# Residual halide near complete deposition of a compound film

## Problem

A gaseous chloride deposits a solid compound MX by the reaction

$$\mathrm{MCl}_n(\mathrm g)+\tfrac n2\,\mathrm{H_2(g)}+\mathrm X=\mathrm{MX(s)}+n\,\mathrm{HCl(g)}.\tag{1}$$

The feed carries a trace of the chloride at partial pressure $p_0$ and no HCl. The hydrogen pressure and the activity of X are fixed.

(a) Derive the equation for the fraction $f$ of the chloride that stays undeposited at equilibrium, and show that it has one solution.

(b) Find the limiting law near full yield, bound its error and give the next terms.

(c) Obtain the lines of constant yield in a deposition diagram, and the best ratio of H₂ to N₂ for a nitride.

(d) Determine how a finite chloride feed, and HCl in the feed, change the law.

(e) Evaluate the results for a model of HfN deposition from HfCl₄, H₂ and N₂.

## Premises and conventions

**P1. Species.** Reaction (1) is the single reaction admitted, and $n$ is a positive integer. The gas consists of MClₙ, H₂, HCl, the carrier of X and, optionally, an inert diluent.

**P2. Gas.** The gas is an ideal mixture at uniform temperature $T$ and total pressure $P$. Every pressure in the formulas, $P$ and $p_0$ included, is divided by the standard pressure $p^\circ$ and is a pure number. The chemical potential of gas $i$ is $\mu_i=\mu_i^\circ(T)+RT\ln p_i$, where $R$ is the gas constant.

**P3. Solid.** MX is a pure stoichiometric phase of unit activity, so that $\mu_{\mathrm{MX}}=\mu_{\mathrm{MX}}^\circ(T)$.

**P4. Activity of X.** The activity $a_{\mathrm X}$ is defined by $\mu_{\mathrm X}=\mu_{\mathrm X}^\circ+RT\ln a_{\mathrm X}$, with the same standard state that enters the equilibrium constant. For a nitride grown from nitrogen, X stands for $\tfrac12\mathrm{N_2}$. Then $\mu_{\mathrm X}=\tfrac12\mu_{\mathrm{N_2}}$, and the choice $\mu_{\mathrm X}^\circ=\tfrac12\mu_{\mathrm{N_2}}^\circ$ gives $a_{\mathrm X}=p_{\mathrm{N_2}}^{1/2}$.

**P5. Feed.** A portion of feed contains an amount $N$ of gas, of which $N_0$ is chloride, so that $p_0=PN_0/N$. It contains no HCl, and no MX is present at the start.

**P6. Trace chloride.** The total amount of gas, the hydrogen pressure $p_{\mathrm{H_2}}$ and the activity $a_{\mathrm X}$ keep their feed values while the reaction proceeds.

**P7. Equilibrium.** The portion of gas and its deposit reach the minimum of their Gibbs energy $G$ at constant $T$ and $P$.

The undeposited fraction $f$ is the amount of chloride left in the gas divided by $N_0$. The yield is $1-f$.

## (a) The equation for the undeposited fraction

### Step 1. Law of mass action

Let $\xi$ be the extent of reaction (1). An advance $d\xi$ forms $d\xi$ of MX and $n\,d\xi$ of HCl, and it consumes $d\xi$ of chloride, $\tfrac n2\,d\xi$ of hydrogen and $d\xi$ of X. At constant $T$ and $P$ the Gibbs energy changes by $dG=\sum_i\mu_i\,dN_i$, so

$$\frac{dG}{d\xi}=\mu_{\mathrm{MX}}+n\mu_{\mathrm{HCl}}-\mu_{\mathrm{MCl}_n}-\tfrac n2\mu_{\mathrm{H_2}}-\mu_{\mathrm X}.$$

Insert the chemical potentials of P2 to P4. The standard terms add up to the standard Gibbs energy of reaction,

$$\Delta G^\circ=\mu^\circ_{\mathrm{MX}}+n\mu^\circ_{\mathrm{HCl}}-\mu^\circ_{\mathrm{MCl}_n}-\tfrac n2\mu^\circ_{\mathrm{H_2}}-\mu^\circ_{\mathrm X},$$

which defines the equilibrium constant $K=\exp(-\Delta G^\circ/RT)$ for the direction of deposition. The logarithmic terms combine into the reaction quotient $Q$:

$$\frac{dG}{d\xi}=RT\ln\frac QK,\qquad Q=\frac{p_{\mathrm{HCl}}^{\,n}}{p_{\mathrm{MCl}_n}\,p_{\mathrm{H_2}}^{n/2}\,a_{\mathrm X}}.\tag{2}$$

The Gibbs energy is stationary where $Q=K$. By P6 the hydrogen pressure and the activity of X are constants, and they can be collected with $K$:

$$\frac{p_{\mathrm{HCl}}^{\,n}}{p_{\mathrm{MCl}_n}}=B,\qquad B\equiv K\,p_{\mathrm{H_2}}^{n/2}\,a_{\mathrm X}.\tag{3}$$

### Step 2. Balances of metal and chlorine

Each metal atom fed is either in the remaining chloride or in the solid. The amount of chloride is $fN_0$, and the amount of solid is therefore $\xi=(1-f)N_0$.

Each chlorine atom fed is either in the remaining chloride or in HCl. Since the feed contains no HCl (P5),

$$nN_0=nfN_0+N_{\mathrm{HCl}},\qquad N_{\mathrm{HCl}}=n(1-f)N_0.$$

In an ideal mixture a partial pressure is $P$ times the mole fraction. The total amount of gas stays at $N$ by P6, so an amount $N_i$ has the pressure $PN_i/N=p_0N_i/N_0$. Hence

$$p_{\mathrm{MCl}_n}=f\,p_0,\qquad p_{\mathrm{HCl}}=n(1-f)\,p_0.\tag{4}$$

### Step 3. Reduction to one parameter

Substitution of (4) into (3) gives

$$\frac{n^n(1-f)^n\,p_0^{\,n}}{f\,p_0}=B.$$

One power of $p_0$ cancels. Moving the factors that contain $f$ to one side leaves

$$\Phi(f)\equiv\frac{f}{(1-f)^n}=\varepsilon,\qquad \varepsilon\equiv\frac{n^n\,p_0^{\,n-1}}{K\,p_{\mathrm{H_2}}^{n/2}\,a_{\mathrm X}}.\tag{5}$$

For a given $n$, the temperature, the feed pressure, the hydrogen pressure and the activity of X thus act on $f$ through the single positive number $\varepsilon$.

### Step 4. Existence, uniqueness and stability

The function $\Phi$ is continuous on $0\le f<1$. It vanishes at $f=0$ and grows without bound as $f\to1$. Its derivative is

$$\Phi'(f)=\frac{1}{(1-f)^n}+\frac{nf}{(1-f)^{n+1}}=\frac{1+(n-1)f}{(1-f)^{n+1}}>0.\tag{6}$$

By the intermediate value theorem $\Phi$ takes every positive value, and by (6) it takes each value once. Equation (5) therefore has one root in $0<f<1$, and this root increases with $\varepsilon$.

Away from equilibrium, (2) and (4) give $Q/K=\varepsilon/\Phi(f)$. With $d\xi=-N_0\,df$ it follows that

$$\frac{dG}{df}=N_0RT\,\ln\frac{\Phi(f)}{\varepsilon}.$$

This derivative is negative below the root and positive above it. The root is therefore the minimum of $G$ that P7 requires. Because it lies inside the interval, a feed free of HCl deposits some solid and leaves some chloride for every finite positive $\varepsilon$.

## (b) The law near full yield

### Step 5. Bounds and limiting law

Since $\Phi$ is continuous and increasing with $\Phi(0)=0$, the limit of full yield, $f\to0$, is the limit $\varepsilon\to0$. Write (5) as

$$f=\varepsilon\,(1-f)^n.\tag{7}$$

The factor $(1-f)^n$ is less than 1, so $f<\varepsilon$.

Bernoulli's inequality, $(1-f)^n\ge1-nf$, holds for a positive integer $n$ and $f\le1$. Applied to (7), it gives $f\ge\varepsilon-n\varepsilon f$, that is, $f(1+n\varepsilon)\ge\varepsilon$. The two bounds together are

$$\frac{\varepsilon}{1+n\varepsilon}\le f<\varepsilon.\tag{8}$$

After division by $\varepsilon$, both bounds tend to 1 as $\varepsilon\to0$, and so does $f/\varepsilon$. This is the **residual halide law**:

$$\boxed{\,f\simeq\frac{n^n\,p_0^{\,n-1}}{K\,p_{\mathrm{H_2}}^{n/2}\,a_{\mathrm X}}\,}\tag{9}$$

It holds under P1 to P7 for $n\varepsilon\ll1$, with pressures relative to $p^\circ$. Taking reciprocals in (8) and multiplying by $\varepsilon$ bounds its error:

$$0<\frac{\varepsilon-f}{f}\le n\varepsilon.\tag{10}$$

The law thus overestimates the root of (5), by a relative amount of at most $n\varepsilon$.

The origin of each factor follows from (3) and (4). Near full yield nearly all the chlorine fed is in HCl, whose pressure tends to $np_0$. Equation (3) then fixes the pressure of the remaining chloride:

$$p_{\mathrm{MCl}_n}\simeq\frac{(np_0)^n}{B}.$$

The factor $n^n$ comes from the $n$ molecules of HCl released per molecule of chloride, raised to the power $n$ by the law of mass action. The residual pressure scales as $p_0^{\,n}$, and division by the feed pressure gives the exponent $n-1$ of the residual fraction.

For $n=1$, equation (7) is linear and gives $f=\varepsilon/(1+\varepsilon)$, independent of $p_0$. For $n\ge2$, the parameter $\varepsilon$ tends to zero with $p_0$, so dilution of the chloride brings the yield as close to 1 as desired at any fixed $K>0$.

### Step 6. Higher terms

The function $f-\varepsilon(1-f)^n$ is a polynomial in $f$ and $\varepsilon$. It vanishes at $f=\varepsilon=0$, and its derivative with respect to $f$ is 1 there. By the implicit function theorem the root has a power series that converges near $\varepsilon=0$:

$$f=c_1\varepsilon+c_2\varepsilon^2+c_3\varepsilon^3+\dots$$

Insert this series into the binomial expansion of the right side of (7):

$$\varepsilon\left[1-nf+\tfrac12n(n-1)f^2-\dots\right]=\varepsilon-nc_1\varepsilon^2+\left[-nc_2+\tfrac12n(n-1)c_1^2\right]\varepsilon^3+\dots$$

Comparison of equal powers gives $c_1=1$, then $c_2=-n$, and then $c_3=n^2+\tfrac12n(n-1)=\tfrac12n(3n-1)$. Therefore

$$f=\varepsilon-n\varepsilon^2+\tfrac12n(3n-1)\,\varepsilon^3+O(\varepsilon^4).\tag{11}$$

The leading term is (9), and the second term shows that the bound (10) is approached as $\varepsilon\to0$.

## (c) The deposition diagram

### Step 7. Response to the process variables

The logarithm of (5) is $\ln f-n\ln(1-f)=\ln\varepsilon$. Its differential is

$$\left[1+\frac{nf}{1-f}\right]d\ln f=d\ln\varepsilon,$$

so that

$$\sigma\equiv\frac{d\ln f}{d\ln\varepsilon}=\frac{1-f}{1+(n-1)f}.\tag{12}$$

The factor $\sigma$ lies between 0 and 1 and tends to 1 at full yield. The van 't Hoff equation, $d\ln K/dT=\Delta H^\circ/RT^2$, gives the temperature dependence of $K$ in terms of the standard enthalpy of reaction $\Delta H^\circ$. Differentiating the definition of $\varepsilon$ then yields

$$d\ln f=\sigma\left[(n-1)\,d\ln p_0-\frac n2\,d\ln p_{\mathrm{H_2}}-d\ln a_{\mathrm X}-\frac{\Delta H^\circ}{RT^2}\,dT\right].\tag{13}$$

With the other variables fixed, the residual fraction falls when the hydrogen pressure or the activity of X rises. It falls with rising temperature if the deposition is endothermic, $\Delta H^\circ>0$, and it rises with temperature if the deposition is exothermic.

### Step 8. Lines of constant yield

Let $n\ge2$, and prescribe a residual fraction $f_*$. By (5) the states with this residue satisfy $\varepsilon=\Phi(f_*)$. Solving for the feed pressure gives

$$p_0^*=\left[\frac{K\,p_{\mathrm{H_2}}^{n/2}\,a_{\mathrm X}}{n^n}\,\frac{f_*}{(1-f_*)^n}\right]^{1/(n-1)}.\tag{14}$$

Since $f$ increases with $\varepsilon$ and $\varepsilon$ increases with $p_0$, the yield is at least $1-f_*$ for $p_0\le p_0^*$.

As an additional premise for this step, take $\Delta H^\circ$ and the standard entropy of reaction $\Delta S^\circ$ to be independent of temperature. Then

$$\ln K=-\frac{\Delta H^\circ}{RT}+\frac{\Delta S^\circ}{R},\tag{15}$$

and the logarithm of (14) becomes

$$\ln p_0^*=-\frac{\Delta H^\circ}{(n-1)R}\,\frac1T+\frac{1}{n-1}\left[\frac{\Delta S^\circ}{R}+\ln\frac{p_{\mathrm{H_2}}^{n/2}\,a_{\mathrm X}\,\Phi(f_*)}{n^n}\right].\tag{16}$$

In a diagram of $\ln p_0$ against $1/T$ at fixed $p_{\mathrm{H_2}}$ and $a_{\mathrm X}$, the lines of constant yield are therefore straight. They share the slope $-\Delta H^\circ/[(n-1)R]$, because $f_*$ enters through the intercept. The region of higher yield lies below each line.

At a given feed pressure, (5) shows which equilibrium constant $K_*$ produces the residue $f_*$, and (15) converts it to a temperature:

$$K_*=\frac{n^n\,p_0^{\,n-1}}{p_{\mathrm{H_2}}^{n/2}\,a_{\mathrm X}\,\Phi(f_*)},\qquad T_*=\frac{\Delta H^\circ}{\Delta S^\circ-R\ln K_*}.\tag{17}$$

The prescribed yield is attained at $T_*$ provided that this quotient is finite and positive.

### Step 9. Gas composition and total pressure for a nitride

With $a_{\mathrm X}=p_{\mathrm{N_2}}^{1/2}$ from P4, the parameter is

$$\varepsilon=\frac{n^n\,p_0^{\,n-1}}{K\,p_{\mathrm{H_2}}^{n/2}\,p_{\mathrm{N_2}}^{1/2}}.\tag{18}$$

Fix $T$, $p_0$ and the sum $s=p_{\mathrm{H_2}}+p_{\mathrm{N_2}}$. The residue is least where $\varepsilon$ is least, which is where $\tfrac n2\ln p_{\mathrm{H_2}}+\tfrac12\ln(s-p_{\mathrm{H_2}})$ is greatest. Setting the derivative to zero gives

$$\frac{n}{2p_{\mathrm{H_2}}}-\frac{1}{2(s-p_{\mathrm{H_2}})}=0,\qquad\text{so}\qquad p_{\mathrm{H_2}}=n\,p_{\mathrm{N_2}}.\tag{19}$$

Both logarithms are strictly concave in $p_{\mathrm{H_2}}$, so this point is the maximum. The best ratio of hydrogen to nitrogen is the ratio $n:1$ in which reaction (1) consumes them.

At fixed feed mole fractions, each pressure in (18) is proportional to $P$. Then $\varepsilon\propto P^{\Delta\nu}$, with

$$\Delta\nu=n-1-\frac n2-\frac12=\frac{n-3}{2}.\tag{20}$$

The exponent $\Delta\nu$ is the change in the amount of gas per unit extent of reaction. For $n>3$, lowering the total pressure at fixed composition and temperature lowers the residue.

## (d) Finite feed and HCl in the feed

### Step 10. Full balance for a nitride

In this step P6 is dropped, X is $\tfrac12\mathrm{N_2}$, and $n\ge2$. The symbols $p_{\mathrm{H_2}}$ and $p_{\mathrm{N_2}}$ denote the feed values, and $\varepsilon$ is still defined by (18). Both gases are taken to be in excess: $p_{\mathrm{H_2}}>np_0/2$ and $p_{\mathrm{N_2}}>p_0/2$.

Measure the extent of reaction by $u=P\xi/N=(1-f)p_0$. The amount of gas becomes $N+\Delta\nu\,\xi=ND$, where $D=1+\Delta\nu\,u/P$. Dividing each amount by $ND$ and multiplying by $P$ gives the equilibrium pressures, marked by primes:

$$p'_{\mathrm{MCl}_n}=\frac{fp_0}{D},\quad p'_{\mathrm{HCl}}=\frac{n\,u}{D},\quad p'_{\mathrm{H_2}}=\frac{p_{\mathrm{H_2}}-n\,u/2}{D},\quad p'_{\mathrm{N_2}}=\frac{p_{\mathrm{N_2}}-u/2}{D}.$$

In the quotient (2) the powers of $D$ combine to $D^{-\Delta\nu}$. Factoring the feed values out of the hydrogen and nitrogen terms turns $Q=K$ into

$$\Phi(f)=\varepsilon\,C(u),\tag{21}$$

$$C(u)=\left(1-\frac{n\,u}{2p_{\mathrm{H_2}}}\right)^{-n/2}\left(1-\frac{u}{2p_{\mathrm{N_2}}}\right)^{-1/2}\left(1+\frac{\Delta\nu\,u}{P}\right)^{-\Delta\nu}.$$

The three factors account for the consumption of hydrogen, the consumption of nitrogen and the change in the amount of gas. Their product satisfies $C(0)=1$, and its logarithmic derivative is

$$\frac{d\ln C}{du}=\frac{n^2}{4(p_{\mathrm{H_2}}-n\,u/2)}+\frac{1}{4(p_{\mathrm{N_2}}-u/2)}-\frac{\Delta\nu^2}{P+\Delta\nu\,u}.\tag{22}$$

For $n\ge2$ we have $\Delta\nu^2<n^2/4$. We also have $P+\Delta\nu\,u>p_{\mathrm{H_2}}-n\,u/2$, because the total amount of gas exceeds the amount of hydrogen. The first term of (22) therefore outweighs the last, and $C$ increases with $u$.

Since $u$ falls as $f$ rises, the right side of (21) decreases with $f$, while the left side increases from zero without bound. Equation (21) thus has one root. As $C>1$, this root lies above the root of (5). As $C(u)<C(p_0)$ and $(1-f)^n<1$, it lies below $\varepsilon C(p_0)$. With (8), this gives

$$\frac{\varepsilon}{1+n\varepsilon}<f<\varepsilon\,C(p_0).\tag{23}$$

When $p_0\to0$ at fixed temperature and fixed hydrogen and nitrogen pressures, $\varepsilon\to0$ and $C(p_0)\to1$. Hence $f/\varepsilon\to1$, and the law (9) follows from the full balance without P6.

For the leading corrections, write (21) as $\ln(f/\varepsilon)=\ln C(u)+n\ln(1-f)$. To first order in $p_0$ and $\varepsilon$, we may put $u=p_0$ and $\ln(1-f)=-\varepsilon$. With $b$ denoting the value of (22) at $u=0$,

$$\frac f\varepsilon\simeq1+b\,p_0-n\varepsilon,\qquad b=\frac{n^2}{4p_{\mathrm{H_2}}}+\frac{1}{4p_{\mathrm{N_2}}}-\frac{\Delta\nu^2}{P}>0.\tag{24}$$

The two corrections have opposite signs. At this order, a trace feed means $b\,p_0\ll1$, and nearly full yield means $n\varepsilon\ll1$.

### Step 11. HCl in the feed

Restore P6, and change P5 so that the feed contains HCl at pressure $q$. The chlorine balance now gives $p_{\mathrm{HCl}}=q+n(1-f)p_0$. With $r=q/(np_0)$, equation (3) becomes

$$f=\varepsilon\,(1+r-f)^n.\tag{25}$$

On $0\le f\le1$ the left side rises and the right side falls, and at $f=0$ the right side is the larger. A root with $f<1$ therefore exists when $\varepsilon r^n<1$, which is the condition $q^n<Bp_0$. For $q^n\ge Bp_0$ the feed already has $Q\ge K$, and by (2) no solid forms.

The substitution $f=(1+r)\varphi$ turns (25) into $\varphi=\varepsilon(1+r)^{n-1}(1-\varphi)^n$. This has the form of (7), so Step 5 applies to $\varphi$. For $n\varepsilon(1+r)^n\ll1$ the result is

$$f\simeq\varepsilon\,(1+r)^n=\frac{(q+np_0)^n}{B\,p_0}.\tag{26}$$

To first order in $q$, the factor $(1+r)^n$ equals $1+q/p_0$. The law (9) is thus recovered when the HCl pressure in the feed is small compared with the chloride pressure $p_0$.

## (e) Numerical illustration: HfN from HfCl₄

**Reaction.** For $n=4$, equations (1) and (18) read

$$\mathrm{HfCl_4(g)}+2\,\mathrm{H_2(g)}+\tfrac12\,\mathrm{N_2(g)}=\mathrm{HfN(s)}+4\,\mathrm{HCl(g)},\qquad\varepsilon=\frac{4^4\,p_0^3}{K\,p_{\mathrm{H_2}}^2\,p_{\mathrm{N_2}}^{1/2}},$$

and (20) gives $\Delta\nu=\tfrac12$.

**Conditions.** The standard pressure is 100 kPa and the temperature is 1300 K. The feed contains HfCl₄ at 200 Pa, H₂ at 80 kPa and N₂ at 20 kPa, with no HCl and no diluent. The total pressure is 100.2 kPa, and the ratio of hydrogen to nitrogen is the best ratio (19).

**Model parameters.** The reaction is assigned the assumed values $\Delta H^\circ=$ 140 kJ/mol and $\Delta S^\circ=$ 60 J/(mol K), both independent of temperature. The results below belong to the model defined by these values and by P1 to P7, and they are not properties of real HfN.

**Equilibrium constant.** The standard Gibbs energy of reaction is $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ=$ 62 kJ/mol, so (15) gives $K=$ 0.003227.

**Residual fraction.** The reduced pressures are $p_0=$ 0.00200, $p_{\mathrm{H_2}}=$ 0.800 and $p_{\mathrm{N_2}}=$ 0.200, and the nitrogen activity is $a_{\mathrm X}=$ 0.4472. The numerator of $\varepsilon$ is $4^4p_0^3=$ 2.048 × 10⁻⁶, and the denominator is $B=$ 9.237 × 10⁻⁴. The law (9) gives

**$f\simeq\varepsilon=$ 0.00222.**

The table compares this value with the other expressions derived above.

| Expression | Undeposited fraction |
|---|---|
| Limiting law (9) | 0.00221706 |
| Lower bound in (8) | 0.00219757 |
| Series (11), $\varepsilon-4\varepsilon^2+22\varepsilon^3$ | 0.00219764 |
| Root of the trace equation (5) | 0.00219763 |
| First-order form (24) for a finite feed | 0.00222400 |
| Root of the full balance (21) | 0.00222394 |
| Upper bound in (23) | 0.00224390 |

The root of (5) corresponds to a yield of 99.78 %, although $K$ is less than 1. The law exceeds this root by 0.884 %, within the bound $4\varepsilon=$ 0.887 % set by (10).

For the finite feed, $b=$ 6.00 and $b\,p_0=$ 1.20 %. This correction is larger than $4\varepsilon$ and of opposite sign in (24), and the root of the full balance lies 0.31 % above the limiting law.

How far can the chloride feed be raised before the limiting law fails? The plot shows $f$ against the HfCl₄ pressure in the feed at 1300 K, with H₂ at 80 kPa and N₂ at 20 kPa: the root of (5) follows the cubic law (9) at small feeds, but has fallen well below it at 966 Pa, where $4\varepsilon=1$, while staying above the lower bound in (8). The root of the full balance (21) nearly coincides with that of (5) over the whole range, so in this model the law fails through incomplete yield while the trace premise P6 is still a good approximation.

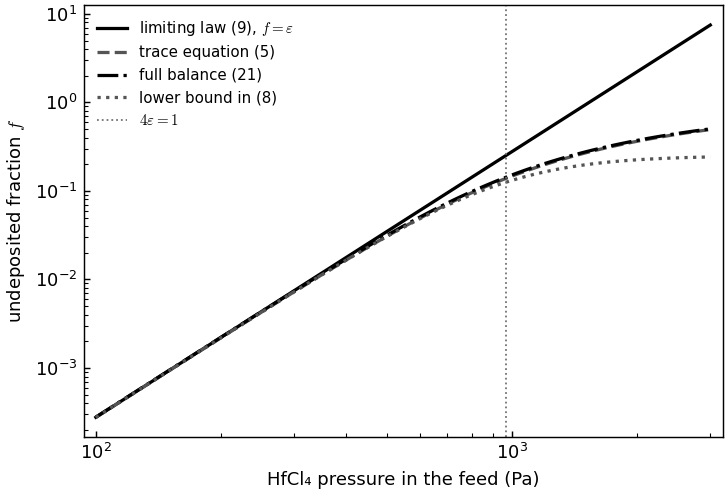

**Position in the deposition diagram.** By (13) the local exponent of $f$ with respect to $p_0$ is $3\sigma=$ 2.97, against the limiting value 3. Halving the chloride feed divides $\varepsilon$ by 8 and divides the root of (5) by 7.94.

The lines of constant yield (16) have the slope −5610 K. For a prescribed residue $f_*=$ 0.01, equation (14) allows a chloride pressure of up to 335 Pa at 1300 K. At the given feed of 200 Pa, equation (17) gives $K_*=$ 6.87 × 10⁻⁴, and the residue stays at or below $f_*$ for temperatures of at least 1161 K.

**Amount of film.** Let $N=$ 1 mol of feed deposit uniformly on an area $A=$ 1000 cm², and take the film to have the room-temperature density of the bulk crystal. The compiled room-temperature lattice constant of rock-salt HfN is $a=$ 4.524 Å (Seo 2004). The cubic cell of the rock-salt structure holds four formula units, so the molar volume is $V_m=N_Aa^3/4=$ 13.94 cm³/mol, where $N_A$ is the Avogadro constant.

The chloride fed is $N_0=Np_0/P=$ 0.001996 mol. With $f$ from (5), the film has the thickness $(1-f)N_0V_m/A=$ 277.6 nm, and the chloride left in the gas corresponds to an undeposited thickness of $fN_0V_m/A=$ 0.611 nm.